# Four sublattices on fcc: bond energies, L1$_2$ and the multicritical point

**Student:** I have a Cu–Au model with four sublattices of 0.25 sites each. Why isn't each bond energy divided by four?

**Lecturer:** Count bonds first. Let A = Cu and B = Au, and let $x$ be the overall fraction of B. Energies are per mole of atoms, with pure fcc A and B as references. The parameter $u$ is the energy of one mole of nearest-neighbour A–B bonds minus the mean of the A–A and B–B values. We take $u<0$, independent of composition, on a rigid lattice, and leave vibrations and pressure work out of $G$.

An fcc site has 12 nearest neighbours, four on each of the other three sublattices. With $N$ atoms, a pair of sublattices therefore shares $(N/4)\times4=N$ bonds. The quarter cancels against the four neighbours, so each unlike pair of sublattices contributes $u$.

## First derivation: sublattice energies and a Landau expansion

**Student:** Then the ordered compounds follow from counting pairs?

**Lecturer:** Yes. With $n$ sublattices filled by B there are $n(4-n)$ unlike pairs, so

$$G_{A_3B}=G_{AB_3}=3u,\qquad G_{A_2B_2}=4u .$$

Let $y_s$ be the B fraction on sublattice $s$, with random mixing within each sublattice. Averaging the compound energies over the four occupations gives

$$G=u\sum_{s<t}\left[y_s(1-y_t)+y_t(1-y_s)\right]+\frac{RT}{4}\sum_s f(y_s),$$

$$f(y)=y\ln y+(1-y)\ln(1-y).$$

**Student:** My L1$_2$ description has two sublattices and an interaction parameter $L$. There is no such parameter here.

**Lecturer:** Merging creates it. Give three sublattices the B fraction $y'$ and the fourth $y''$. Three pairs lie inside the merged group and three connect it to the fourth sublattice:

$$E=6u\,y'(1-y')+3u\left[(1-y')y''+y'(1-y'')\right].$$

Compare this with the two-sublattice form, in which $L$ multiplies $y'_Ay'_B$:

$$G_{A:B}=G_{B:A}=3u,\qquad L_{A,B:*}=6u .$$

The star means that the value is the same for either occupant of the fourth sublattice. The parameter $L$ carries the unlike bonds inside the merged group.

**Student:** When does the disordered phase A1 become unstable?

**Lecturer:** Write $y_s=x+\delta_s$ with $\sum_s\delta_s=0$. The pair sum equals $u[3\sum y_s-(\sum y_s)^2+\sum y_s^2]$, so

$$E=12u\,x(1-x)+u\sum_s\delta_s^2 .$$

Set $w=x(1-x)$ and expand the entropy. Relative to A1, to fourth order,

$$\Delta G=A\sum\delta_s^2+B\sum\delta_s^3+C\sum\delta_s^4,$$

$$A=u+\frac{RT}{8w},\quad B=-\frac{RT(1-2x)}{24w^2},\quad C=\frac{RT(1-3w)}{48w^3}.$$

A1 is unstable when $A<0$, that is, below

$$T_0=-\frac{8u\,x(1-x)}{R}.$$

The cubic coefficient vanishes at $x=1/2$, where $T_0$ has its maximum $T_c=-2u/R$.

**Student:** A vanishing cubic term tells me that ordering can start continuously. It doesn't tell me that three phases meet.

**Lecturer:** Correct, so we compare their Gibbs energies. For L1$_0$ take $\delta=(d,d,-d,-d)$, and for L1$_2$ take $\delta=(-e,-e,-e,3e)$:

$$\Delta G_{10}=4Ad^2+4Cd^4,$$

$$\Delta G_{12}=12Ae^2+24Be^3+84Ce^4 .$$

Take $x<1/2$, where $B<0$; the other side follows by exchanging A and B. Scale with $e=|B|z/C$ and $A=aB^2/C$. In units of $B^4/C^3$,

$$\Delta G_{12}=12az^2-24z^3+84z^4 .$$

A stationary ordered state has $a=3z-14z^2$, which gives $\Delta G_{12}=12z^3-84z^4$. This equals zero, the value for A1, at $z=1/7$ and $a=1/7$. Since $a>0$ there, L1$_2$ overtakes A1 above $T_0$.

L1$_0$ exists for $a<0$ and has $\Delta G_{10}=-a^2$ at its minimum. Equating it with L1$_2$ gives

$$112z^2-72z+9=0 .$$

The root with $a<0$ is $z=(9+3\sqrt2)/28$, for which $a=-9(5+4\sqrt2)/56$. Between these two values of $a$, L1$_2$ is the lowest of the three phases.

**Student:** Those are scaled variables. Where are the lines on a temperature axis?

**Lecturer:** Let $m=x-1/2$. To leading order $A=R(T-T_0)/2$ and $B^2/C=(16/3)RT_cm^2$, hence $T=T_0+(32/3)a\,T_cm^2$. With $T_0=T_c(1-4m^2)$ the lines of equal Gibbs energy are

$$T_{A1/L1_2}=T_c\left(1-\frac{52}{21}m^2\right),$$

$$T_{L1_2/L1_0}=T_c\left(1-\frac{88+48\sqrt2}{7}m^2\right).$$

Both reach $T_c$ at $m=0$, so A1, L1$_2$ and L1$_0$ meet at $x=1/2$, $T=-2u/R$.

**Student:** Equal Gibbs energy at one composition isn't a common tangent.

**Lecturer:** The common tangents close at the same point. At fixed $(T-T_c)/m^2$ the energy differences scale as $m^4$, so the slopes differ by terms of order $|m|^3$. The curvature of the A1 Gibbs energy at the point is $-24u+4RT_c=-32u>0$. The two-phase fields therefore have widths of order $|m|^3$, which vanish faster than the distance $|m|$ to the point.

**Student:** Put in a number.

**Lecturer:** Take an assumed model value $u=-2.5$ kJ/mol. Then the A$_3$B and A$_2$B$_2$ energies are −7.50 and −10.0 kJ/mol, and $T_c=601$ K. At $x=1/4$ the instability lies at 451 K.

The two leading-order lines of equal Gibbs energy are compared with the A1 instability $T_0$ near $x=1/2$, for the same $u=-2.5$ kJ/mol. All three curves meet at $T_c$. Away from that point the A1/L1$_2$ line stays slightly above $T_0$, while the L1$_2$/L1$_0$ line falls much faster, so the range of L1$_2$ widens on both sides.

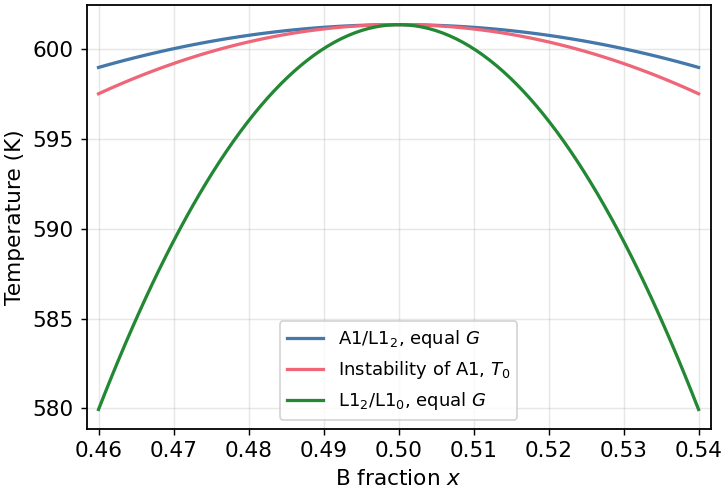

At $x=0.48$ the leading-order formulas and $T_0$ give this sequence for the model:

| Line | Temperature (K) |
|---|---|
| A1/L1$_2$, equal Gibbs energy | 600.8 |
| Instability of A1, $T_0$ | 600.4 |
| L1$_2$/L1$_0$, equal Gibbs energy | 596.0 |

## Second derivation: concentration waves and site exchange

**Student:** I could have made one counting error and carried it through. Can you get there without the compound energies or the Landau polynomial?

**Lecturer:** Start from individual sites. Describe the B occupation by

$$y(\mathbf r)=x+\sum_{j=1}^{3}\eta_j\cos(\mathbf k_j\cdot\mathbf r),$$

where $\mathbf k_j$ has length $2\pi/a$ along cube axis $j$, and $a$ now denotes the lattice parameter. On fcc sites the three cosines take the sign patterns $(+++)$, $(+--)$, $(-+-)$ and $(--+)$.

For one such wave, eight of the 12 neighbours have a phase factor of $-1$ and four have $+1$. The neighbour sum is therefore $S=-4$. The waves are orthogonal, so the bond energy is

$$E=12ux-u\sum_{\mathbf d}\langle y(\mathbf r)y(\mathbf r+\mathbf d)\rangle
=12u\,x(1-x)+4u\sum_j\eta_j^2 ,$$

where $\mathbf d$ runs over the neighbour vectors.

**Student:** Show me the compounds.

**Lecturer:** For A$_3$B set $x=1/4$ and all $\eta_j=1/4$, which gives $3u$. For AB$_3$ set $x=3/4$ and all $\eta_j=-1/4$, again $3u$. For A$_2$B$_2$ set $x=1/2$ and a single amplitude of $1/2$, which gives $4u$.

L1$_2$ has three equal amplitudes $\eta$, so $y''=x+3\eta$ and $y'=x-\eta$. Substituting $x=(3y'+y'')/4$ and $\eta=(y''-y')/4$ yields

$$E=3u\left[(1-y')y''+y'(1-y'')\right]+6u\,y'(1-y').$$

This gives $G_{A:B}=G_{B:A}=3u$ and $L_{A,B:*}=6u$ again.

**Student:** And the temperature?

**Lecturer:** Replacing A by B at $\mathbf r$ costs the mean bond energy

$$\varepsilon(\mathbf r)=u\sum_{\mathbf d}[1-2y(\mathbf r+\mathbf d)]
=12u(1-2x)+8u[y(\mathbf r)-x].$$

Write $\ell(y)=\ln[y/(1-y)]$. In equilibrium the exchange potential $RT\,\ell(y)+\varepsilon$ is equal on all sites, so any two sites satisfy

$$RT[\ell(y_1)-\ell(y_2)]=-8u(y_1-y_2).$$

For small differences $\ell(y_1)-\ell(y_2)=(y_1-y_2)/[x(1-x)]$, which gives $T_0=-8u\,x(1-x)/R$.

**Student:** So where is your cubic invariant now?

**Lecturer:** It appears as the initial slope of the L1$_2$ solution. At fixed $x$ that solution has the temperature

$$T_{12}(\eta)=\frac{-32u\eta}{R[\ell(x+3\eta)-\ell(x-\eta)]}
=T_0\left[1+\frac{1-2x}{x(1-x)}\eta+\dots\right].$$

The linear term in $\eta$ corresponds to a cubic term in $G$, and it vanishes at $x=1/2$.

**Student:** A solution needn't be the stable phase.

**Lecturer:** So calculate the work of exchanging atoms between sublattices. At fixed $T$ and $x$, for L1$_2$,

$$\frac{dG}{d\eta}=\frac34R\,\Delta\ell\,[T-T_{12}(\eta)],\qquad
\Delta\ell=\ell(x+3\eta)-\ell(x-\eta).$$

Set $T=T_0(x)$ with $x\ne1/2$, and give $\eta$ the sign of $1-2x$. Then $T_{12}>T_0$ for small amplitudes, so $G$ falls below the A1 value.

For L1$_0$ the occupations are $x\pm\eta$, and

$$T_{10}(\eta)=\frac{-16u\eta}{R[\ell(x+\eta)-\ell(x-\eta)]}<T_0\qquad(\eta\ne0).$$

The inequality holds because all odd derivatives of $\ell$ are positive. L1$_0$ thus has no solution at $T_0(x)$. Along this curve L1$_2$ is the lowest of the three phases for $x\neq1/2$, and the curve ends at $T_c$ as $x\to1/2$.

**Student:** That brings L1$_2$ to the point. What about L1$_0$?

**Lecturer:** At $x=1/2$, expand both solutions:

$$T_{10}=T_c\left(1-\tfrac43\eta^2+\dots\right),\qquad
T_{12}=T_c\left(1-\tfrac{28}{3}\eta^2+\dots\right).$$

The L1$_0$ work is $dG/d\eta=\tfrac12R[\ell(x+\eta)-\ell(x-\eta)][T-T_{10}(\eta)]$. Integrating both work expressions up to equilibrium, with $\tau=T_c-T$, gives to leading order

$$\Delta G_{10}=-\frac34\frac{R\tau^2}{T_c},\qquad
\Delta G_{12}=-\frac{9}{28}\frac{R\tau^2}{T_c}.$$

L1$_0$ is therefore the lowest of the three at $x=1/2$ just below $T_c$.

Above $T_c$ the function $RT\,\ell(y)+8uy$ increases with $y$, because its slope is at least $4RT+8u>0$. Two sites with different occupations cannot then be in equilibrium, which leaves A1. All three phases reach $x=1/2$, $T=-2u/R$.

## What each route assumes

**Student:** Both routes gave the same answer. Does that prove the answer for the real alloy?

**Lecturer:** No. They share the premises of a rigid lattice, constant nearest-neighbour bond energies with $u<0$, and independent occupation of sites. The agreement checks the algebra, and the temperatures belong to the model.

The first route assumes four sublattices from the start. Its compound energies, merging rule and $T_0$ need no truncation. Its two phase lines use the fourth-order expansion near $x=1/2$ and compare A1, L1$_2$ and L1$_0$.

The second route assumes that the ordered states contain the three cube-axis waves. Its exchange equations hold for finite amplitudes, while the slope of $T_{12}$ and the depths at $x=1/2$ use small amplitudes. It compares the same three phases at equal composition.

**Student:** Does the instability itself select those waves?

**Lecturer:** It doesn't. A wave with $\mathbf k=(2\pi/a)(1,q,0)$ has neighbour sum

$$S=-4\cos(\pi q)-4+4\cos(\pi q)=-4$$

for every $q$, and so the same $T_0$. Restricting the order to four sublattices is a separate premise in both derivations.